PROBLEM

Lecturer: A source emits photon pairs. Photon A enters a silica fibre and photon B stays at the source. H and V are the horizontal and vertical polarisations, and the first letter in a ket belongs to A. The Bell states are Φ± = (|HH⟩ ± |VV⟩)/√2 and Ψ± = (|HV⟩ ± |VH⟩)/√2.

The fibre is a model with these premises. It is lossless, and its fast and slow axes are V and H along the whole length L = 600 m. The group indices of H and V differ by an assumed Δn = 2 × 10⁻⁷, independent of frequency. Photon A has a Gaussian spectral density with full width at half maximum W = 0.5 ps⁻¹, counted in cycles per time. The spectral amplitudes of A and B factorise. A wave plate after the fibre cancels the phase between H and V at the centre frequency. The two parties use polarisation and ignore frequency.

Find the following.

(a) The source is set to √p |HH⟩ + √(1−p) |VV⟩ with p = 0.8. What is the relative entropy of entanglement E_R before the fibre?

(b) The source is set to Φ+. What are the Bell weights and E_R after the fibre?

(c) What is the distillable entanglement E_D of the state in (b)? What upper bound holds for the output from n = 100000 pairs if its infidelity is ε = 0.001?

(d) Photon B now also suffers a swap of H and V with an assumed probability r = 0.02, independent of everything else. What is E_R, and between which bounds does E_D lie?

(e) Without the swaps, what is the greatest fibre length for which E_D is at least y = 0.9 ebit per pair?

Student: Which conventions do I need?

Lecturer: Entropies use log₂, and ln is the natural logarithm. S(ρ) = −Tr ρ log₂ρ, and h(x) = −x log₂x − (1−x) log₂(1−x). The relative entropy is S(ρ‖σ) = Tr ρ(log₂ρ − log₂σ), infinite if the support of ρ is not inside that of σ. E_R is the minimum of S(ρ‖σ) over separable σ, which are mixtures of product states. E_D is the largest rate, per input pair, at which local operations and classical communication (LOCC) produce Φ+ pairs with fidelity tending to 1. One Φ+ pair counts as 1 ebit.

SOLUTION

(a) The pure pair

Student: For (a) I would try σ₀ = p |HH⟩⟨HH| + (1−p) |VV⟩⟨VV|. It is separable. The pure state has S(ρ) = 0, so S(ρ‖σ₀) = −p log₂p − (1−p) log₂(1−p) = h(p). But that is one trial state. Why should no other separable state do better?

Lecturer: Take any separable σ = Σ wₖ aₖ⊗bₖ, with density operators aₖ, bₖ and probabilities wₖ. Since bₖ ≤ 1, we have σ ≤ σ_A⊗1, where σ_A is the reduced state of A. The logarithm is operator monotone, so log₂σ ≤ log₂σ_A ⊗ 1. Therefore

−Tr ρ log₂σ ≥ −Tr ρ_A log₂σ_A ≥ S(ρ_A).

The last step is S(ρ_A‖σ_A) ≥ 0. Subtract S(ρ) from both ends:

S(ρ‖σ) ≥ S(ρ_A) − S(ρ).   [1]

Student: Your σ may have zero eigenvalues, and then its logarithm diverges.

Lecturer: If S(ρ‖σ) is infinite, [1] holds at once. If it is finite, add η·1 to both sides of σ ≤ σ_A⊗1 with η > 0, take logarithms, average over ρ and let η → 0. The limit is the same inequality.

Student: So for a pure state [1] gives S(ρ‖σ) ≥ S(ρ_A). Here ρ_A has eigenvalues p and 1−p, so the lower bound is h(p), which my trial state reaches.

Lecturer: The same argument works for any finite Schmidt form Σ √pᵢ |ii⟩ with σ₀ = Σ pᵢ |ii⟩⟨ii|. Hence E_R = S(ρ_A) for pure states. With p = 0.8,

E_R = h(0.8) = 0.722 ebit.

(b) The pair after the fibre

Student: For (b) I object to the question. A lossless fibre acts on photon A as a local unitary. A local unitary maps separable states to separable states and preserves relative entropy, so E_R has to stay at 1 ebit.

Lecturer: It does, for polarisation and frequency together. The fibre turns the spectral state of A into |f_H⟩ or |f_V⟩, depending on polarisation. The whole state is

(|H,f_H⟩|H,g⟩ + |V,f_V⟩|V,g⟩)/√2,

where g is the spectral state of B. This is a Schmidt form with two weights of ½, so part (a) gives 1 ebit. The parties ignore frequency, however, and we must trace over it.

Student: Then the diagonal terms keep the weight ½, and the term |HH⟩⟨VV| is multiplied by the overlap ⟨f_V|f_H⟩.

Lecturer: Write ω for the angular frequency and ω₀ for its centre. The phases of H and V differ by θ₀ + (ω−ω₀)τ, with the delay τ = Δn L/c. The wave plate removes θ₀. With a Gaussian density of standard deviation s, the overlap is

C = ∫ dω exp[−(ω−ω₀)²/(2s²)] exp[i(ω−ω₀)τ] / (s√(2π)) = exp(−s²τ²/2).

The polarisation state is then

ρ = ½(|HH⟩⟨HH| + |VV⟩⟨VV|) + ½C(|HH⟩⟨VV| + |VV⟩⟨HH|).

Student: Acting on Φ+ this gives (1+C)/2, and on Φ− it gives (1−C)/2. So ρ is a mixture of Φ+ with weight F = (1+C)/2 and Φ− with weight 1−F.

Lecturer: Now the numbers. The half-maximum lies at ω−ω₀ = πW, so (πW)²/(2s²) = ln 2 and

s = πW/√(2 ln 2) = 1.33 rad/ps.

The delay is

τ = Δn L/c = (2 × 10⁻⁷) × (600 m) / (2.998 × 10⁸ m/s) = 0.400 ps.

The product sτ = 0.534 is a pure number, the radian counting as 1. Thus C = 0.867 and

F = 0.9336,   1−F = 0.06644.

Student: Can I now take the pure-state value, 1 ebit, and multiply it by F? A fraction F of the pairs was prepared as Φ+, if I read the mixture that way.

Lecturer: Test that rule at F = ½. The equal mixture of Φ+ and Φ− is ½(|HH⟩⟨HH| + |VV⟩⟨VV|), which is separable. Its E_R is 0, since we may choose σ = ρ. Your rule would give ½.

Student: Then I use this separable mixture as σ₀. On the span of |HH⟩ and |VV⟩ it is half the identity, so −Tr ρ log₂σ₀ = 1. The eigenvalues of ρ are F and 1−F, so S(ρ) = h(F). That gives S(ρ‖σ₀) = 1 − h(F).

Lecturer: And [1] supplies the matching lower bound. The reduced state ρ_A is half the identity, so S(ρ_A) = 1 and S(ρ‖σ) ≥ 1 − h(F) for every separable σ. Therefore

E_R = 1 − h(F) = 1 − 0.353 = 0.647 ebit.

(c) What can be distilled

Student: E_R is a distance to a set of states. Why should it limit what a laboratory can extract?

Lecturer: Suppose an LOCC protocol turns n copies of ρ into a state that has fidelity 1−ε with Φ_K = Σ |ii⟩/√K, where i runs over K levels. This Φ_K is worth log₂K ebits. Feed the same protocol n copies of a separable σ. LOCC keeps separable inputs separable, and a product state has overlap |Σ aᵢbᵢ|²/K ≤ 1/K with Φ_K by the Cauchy–Schwarz inequality. So the output passes the test "is it Φ_K?" with some probability q ≤ 1/K.

Student: And the test distinguishes the two inputs no better than their relative entropy permits?

Lecturer: That is the data-processing inequality: relative entropy does not increase under a quantum channel, and a measurement is one. Define

d(x‖q) = x log₂(x/q) + (1−x) log₂[(1−x)/(1−q)].

Relative entropy is additive over copies, so for finite S(ρ‖σ)

n S(ρ‖σ) ≥ d(1−ε‖q) ≥ (1−ε) log₂K − h(ε).

The last step drops the term −ε log₂(1−q), which is not negative, and uses q ≤ 1/K. With the best σ,

log₂K ≤ [n E_R + h(ε)]/(1−ε).   [2]

Divide by n and let n → ∞ with ε → 0. The result is E_D ≤ E_R.

Student: For our 100000 pairs and ε = 0.001, the right side of [2] is 64814 ebits. But an upper bound is no protocol. How do I know that the rate 1 − h(F) is reached?

Lecturer: By hashing. Give each pair the label 0 if it is Φ+ and 1 if it is Φ−. Both parties apply the Hadamard rotation, which keeps Φ+ and turns Φ− into Ψ+. With H = 0 and V = 1, a pair with label x is now Σₐ |a, a⊕x⟩/√2, where ⊕ is addition modulo 2.

Student: How do you read a label without destroying the pair?

Lecturer: We read parities and sacrifice one pair for each. Both parties apply a controlled-NOT from a pair with label x to a target pair with label y. The product of kets |a, a⊕x⟩|b, b⊕y⟩ becomes

|a, a⊕x⟩|a⊕b, a⊕b⊕x⊕y⟩.

Sum over b for fixed a. The target is then the same state for each a, with label x⊕y, and the first pair is unchanged. Repeat this from several pairs onto one target, measure the target in H and V on both sides and compare the results. That reveals the parity of the chosen labels and uses up the target.

Student: How many parities do you need?

Lecturer: By the law of large numbers, for any δ > 0 the label string lies in a set of at most 2^[n(h(F)+δ)] strings, with probability tending to 1. Draw a random subset of the remaining pairs for each parity, and discard one pair if the subset is empty. Two candidate strings that differ on the remaining pairs give equal parities with probability ½, because including a position where they differ or leaving it out changes the comparison. After k parities, the expected number of wrong candidates that still differ from the true string on the remaining pairs is at most 2^[n(h(F)+δ)−k].

Student: So k = n[h(F)+2δ] makes that at most 2^(−nδ), which tends to 0. We then know the labels of the remaining n[1−h(F)−2δ] pairs, and a local swap of H and V turns each Ψ+ into Φ+.

Lecturer: Since δ can be as small as we like, E_D ≥ 1 − h(F). Together with E_D ≤ E_R this gives

E_D = E_R = 1 − h(F) = 0.647 ebit per pair.

(d) Four Bell states

Student: With the swaps I expect trouble. A swap on B turns Φ+ into Ψ+, and Φ− into Ψ− up to a sign. The weights become (1−r)F for Φ+, (1−r)(1−F) for Φ−, rF for Ψ+ and r(1−F) for Ψ−. The entropy is now h(F) + h(r). Does [1] still give E_R?

Lecturer: It gives a lower bound, and a two-outcome measurement gives a larger one here. Let G = (1−r)F = 0.9149 be the largest weight, which exceeds ½. Measure whether the pair is in Φ+. The state ρ says yes with probability G, a separable σ with some q ≤ ½, by the overlap argument with K = 2. Data processing gives S(ρ‖σ) ≥ d(G‖q). The derivative of d(G‖q) with respect to q is (q−G)/[q(1−q) ln 2], which is negative for q < G. So the smallest value over q ≤ ½ is d(G‖½) = 1 − h(G).

Student: Which separable state reaches it?

Lecturer: Give Φ+ the weight ½ and multiply the other three weights by 1/[2(1−G)]. This σ₀ is a mixture of equal mixtures of Φ+ with one other Bell state. Each of those is separable:

Φ+ with Φ− is the equal mixture of |HH⟩ and |VV⟩.
Φ+ with Ψ+ is the equal mixture of |DD⟩ and |AA⟩, with D, A = (H ± V)/√2.
Φ+ with Ψ− is the equal mixture of |RL⟩ and |LR⟩, with R, L = (H ± iV)/√2.

Since ρ and σ₀ commute,

S(ρ‖σ₀) = G log₂(2G) + (1−G) log₂[2(1−G)] = 1 − h(G).

Hence

E_R = 1 − h(G) = 0.580 ebit.

Local rotations carry any Bell state to Φ+, so the formula holds for each Bell-diagonal state whose largest weight is at least ½. If that weight is 1, the state is pure and part (a) gives 1 ebit.

Student: Then E_D is 0.580 ebit as well?

Lecturer: Our argument does not show that. The hashing inequality, valid for any finite-dimensional bipartite state, gives E_D ≥ S(ρ_A) − S(ρ) when B sends the classical messages to A. Here the right side is 1 − h(F) − h(r) = 0.506 ebit. So

0.506 ebit ≤ E_D ≤ 0.580 ebit per pair.

The two bounds coincided in (c) because S(ρ) there equalled h of the largest weight.

(e) The longest fibre

Student: For (e) I reverse the chain. A longer fibre gives a larger τ, a smaller C and an F closer to ½. Since h rises as F falls towards ½, E_D falls with length. So the limit is where 1 − h(F) = 0.9.

Lecturer: The root above ½ is F = 0.9870, found numerically. Then C = 2F − 1 = 0.9740. From C = exp(−s²τ²/2),

τ = √[2 ln(1/C)]/s = 0.229/(1.33 ps⁻¹) = 0.172 ps,

L = cτ/Δn = 258 m.

Student: That is shorter than the 600 m in the problem. Must I shorten the fibre?

Lecturer: In this model you may instead narrow the spectrum at the source. C depends on the product sτ, which is proportional to W·L. At fixed E_D the permitted length is therefore proportional to 1/W. To keep 600 m and reach 0.9 ebit per emitted pair, the source needs a spectral width of at most W = 0.215 ps⁻¹.

With the narrower spectrum, W = 0.215 ps⁻¹, E_D falls more slowly along the fibre than with the original W = 0.5 ps⁻¹. Both curves show E_D = 1 − h(F) against L without swaps, for Δn = 2 × 10⁻⁷. The original spectrum reaches 0.9 ebit per pair at 258 m, the narrower one only at 600 m.

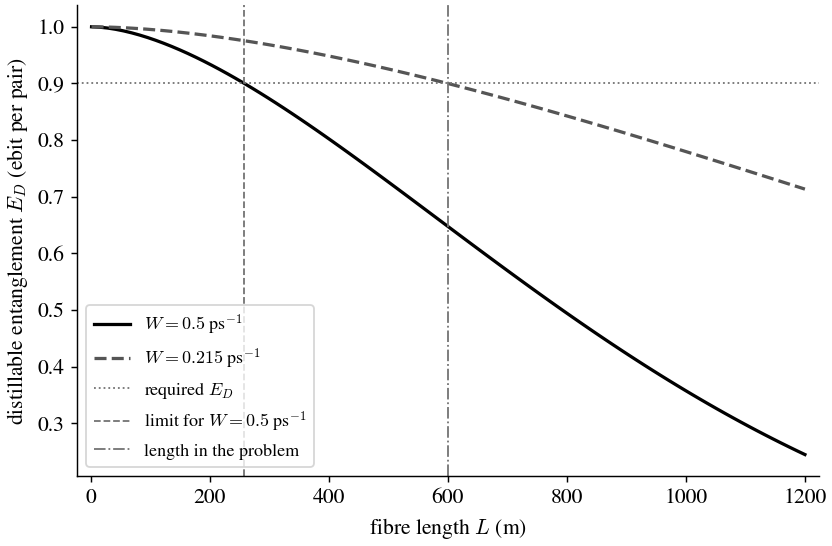

